\section*{Question}

I have a metal--oxide--silicon capacitor with an oxide of 100 nm, and the metal is the cathode. Slow holes from impact ionisation are said to raise the cathode field until the current--voltage curve turns back. What happens to the turnover if (a) the hole mobility falls tenfold, (b) the oxide is half as thick, or (c) the cathode emits less readily?

\section*{Answer}

In short, (a) lowers the turnover field, while (b) and (c) raise it. The turnover voltage falls in (a) and (b) and rises in (c).

\subsection*{The feedback}

Let $x$ run from the cathode ($x=0$) to the anode ($x=d$), let $F(x)>0$ be the field magnitude, and write $F_c=F(0)$. The model is steady and one-dimensional. Its premises are $\alpha d\ll1$, no recombination, free exit of holes at the cathode, and hole charge alone in Poisson's equation. The ionisation coefficient $\alpha$ and the hole velocity $\mu_pF_c$ are taken at the cathode field throughout. The emission and ionisation laws are
\begin{equation}
J=J_0e^{-B/F_c},\qquad \alpha=\alpha_0e^{-H/F_c}.
\end{equation}

Holes created beyond $x$ must pass $x$ on their way to the cathode, so their current density is $J\alpha(d-x)$. Dividing by their velocity gives their charge density, and Poisson's equation becomes
\begin{equation}
\frac{dF}{dx}=-\frac{J\alpha(d-x)}{\varepsilon\mu_pF_c}.
\end{equation}
Integrating once for $F(x)$ and again for its average gives the oxide voltage $V$:
\begin{equation}
\frac Vd=F_c-\Delta,\qquad \Delta=\frac{J\alpha d^2}{3\varepsilon\mu_pF_c}.
\end{equation}
Differentiation, with both exponentials included, yields
\begin{equation}
\frac1d\frac{dV}{dF_c}=1-G,\qquad
G=\frac{J\alpha d^2(B+H-F_c)}{3\varepsilon\mu_pF_c^3}.
\end{equation}

The turnover field $F_t$ satisfies $G=1$. For $F_c<(B+H)/5$,
\begin{equation}
S=\frac{\partial\ln G}{\partial F_c}=\frac{B+H}{F_c^2}-\frac3{F_c}-\frac1{B+H-F_c}>0,
\end{equation}
so $V$ has a maximum at $F_t$. Since $J$ rises with $F_c$, $dV/dJ$ is negative just above it. Each $J$ has one $V$, which makes this a current-controlled negative differential resistance.

\subsection*{Signs before numbers}

\textbf{(a) Lower mobility.} Slower holes give more charge at the same hole current. $G$ reaches 1 sooner, so $F_t$ and the turnover current $J_t$ fall.

\textbf{(b) Thinner oxide.} Halving $d$ divides $G$ by 4, just as a fourfold mobility would. $F_t$ and $J_t$ rise, but the voltage is dropped over half the distance.

\textbf{(c) Larger $B$.} Weaker emission delays the feedback, so $F_t$ rises. The current is less obvious. To leading order the exponent $(B+H)/F_t$ stays fixed, so $B/F_t$ grows as $B/(B+H)$, and $J_t$ falls.

\subsection*{Sizes}

For a model oxide I assume relative permittivity 4, $J_0=$ 10⁸ A/cm$^2$, $\alpha_0=$ 0.3 nm$^{-1}$, $B=$ 25 V/nm and $H=$ 8 V/nm. The starting mobility is 10⁻⁸ cm$^2$/(V\,s).

Linearising $\ln G=0$ about the starting turnover gives
\begin{equation}
\delta F_t\simeq\frac1S\left[\delta\ln\frac{\mu_p}{d^2}+\delta B\left(\frac1{F_t}-\frac1{B+H-F_t}\right)\right].
\end{equation}
This predicts a fall of 0.118 V/nm for (a), a rise of 0.0712 V/nm for (b), and a rise of 0.0805 V/nm for (c) with $B$ raised to 27 V/nm. Solving $G=1$ anew in each case gives:

\begin{center}
\begin{tabular}{lcccc}
Case & $F_t$ (V/nm) & $V_t$ (V) & $J_t$ (A/cm$^2$) & $\alpha d$\\
\hline
Start & 1.226 & 117.9 & 0.140 & 0.0440\\
(a) $\mu_p/10$ & 1.119 & 108.0 & 0.0198 & 0.0236\\
(b) $d/2$ & 1.302 & 62.44 & 0.460 & 0.0322\\
(c) larger $B$ & 1.307 & 125.6 & 0.107 & 0.0659
\end{tabular}
\end{center}

All signs agree with the reasoning. In (b) the voltage falls by less than half because the turnover field rises. In every row an electron creates fewer than one tenth of a hole on average, so the turnover needs little multiplication.

The current density $J$, divided by the turnover value $J_t$ of each case, is varied in the figure, which shows the oxide voltage $V$ in the uniform-$\alpha$ model. The start has $d=$ 100 nm, $\mu_p=$ 10⁻⁸ cm$^2$/(V\,s) and $B=$ 25 V/nm; each other curve changes only the quantity in its label, with $J_0$, $\alpha_0$, $H$ and the permittivity fixed at the values above. Every curve peaks at $J=J_t$ and then falls, with a lower peak than at the start in (a) and (b) and a higher one in (c).

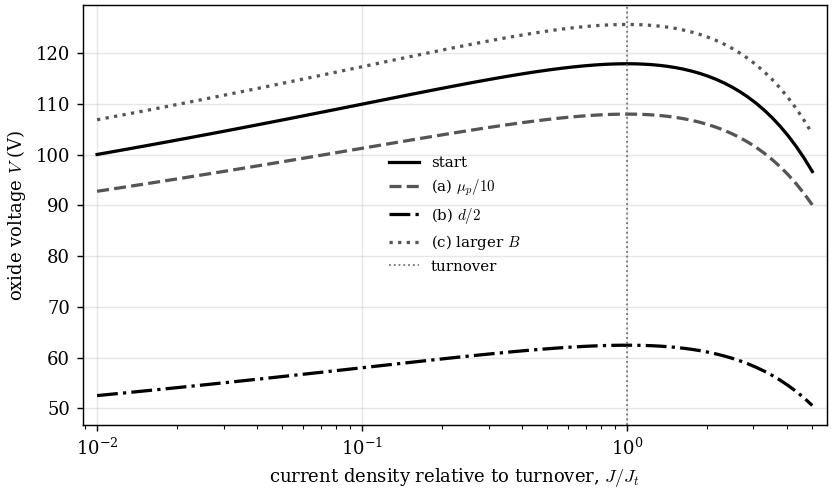

\subsection*{Does it survive a local ionisation rate?}

At the starting turnover the anode field is $F_t-3\Delta/2$, where the ionisation law would give 0.670 times the cathode value of $\alpha$. To test the uniform-$\alpha$ premise, let $\alpha$ follow $F(x)$, with its exponent expanded to first order in $F_c-F$ and the hole velocity still $\mu_pF_c$. With $u=H(F_c-F)/F_c^2$ and $s=x/d$,
\begin{equation}
u''=-\lambda e^{-u},\quad u(0)=u'(1)=0,\quad
\lambda=\frac{J\alpha(F_c)d^2H}{\varepsilon\mu_pF_c^3}.
\end{equation}
The solution is
\begin{equation}
u=2\ln\frac{\cos[k(1-s)]}{\cos k},\quad
\lambda=\frac{2k^2}{\cos^2k},\quad 0<k<\frac{\pi}{2},
\end{equation}
and $V/d=F_c-(F_c^2/H)\int_0^1u\,ds$. For the starting oxide this gives 118.9 V at $F_c=$ 1.226 V/nm, but 115.8 V at the higher cathode field of 1.35 V/nm. More current at less voltage means that the negative differential resistance survives in this refined model.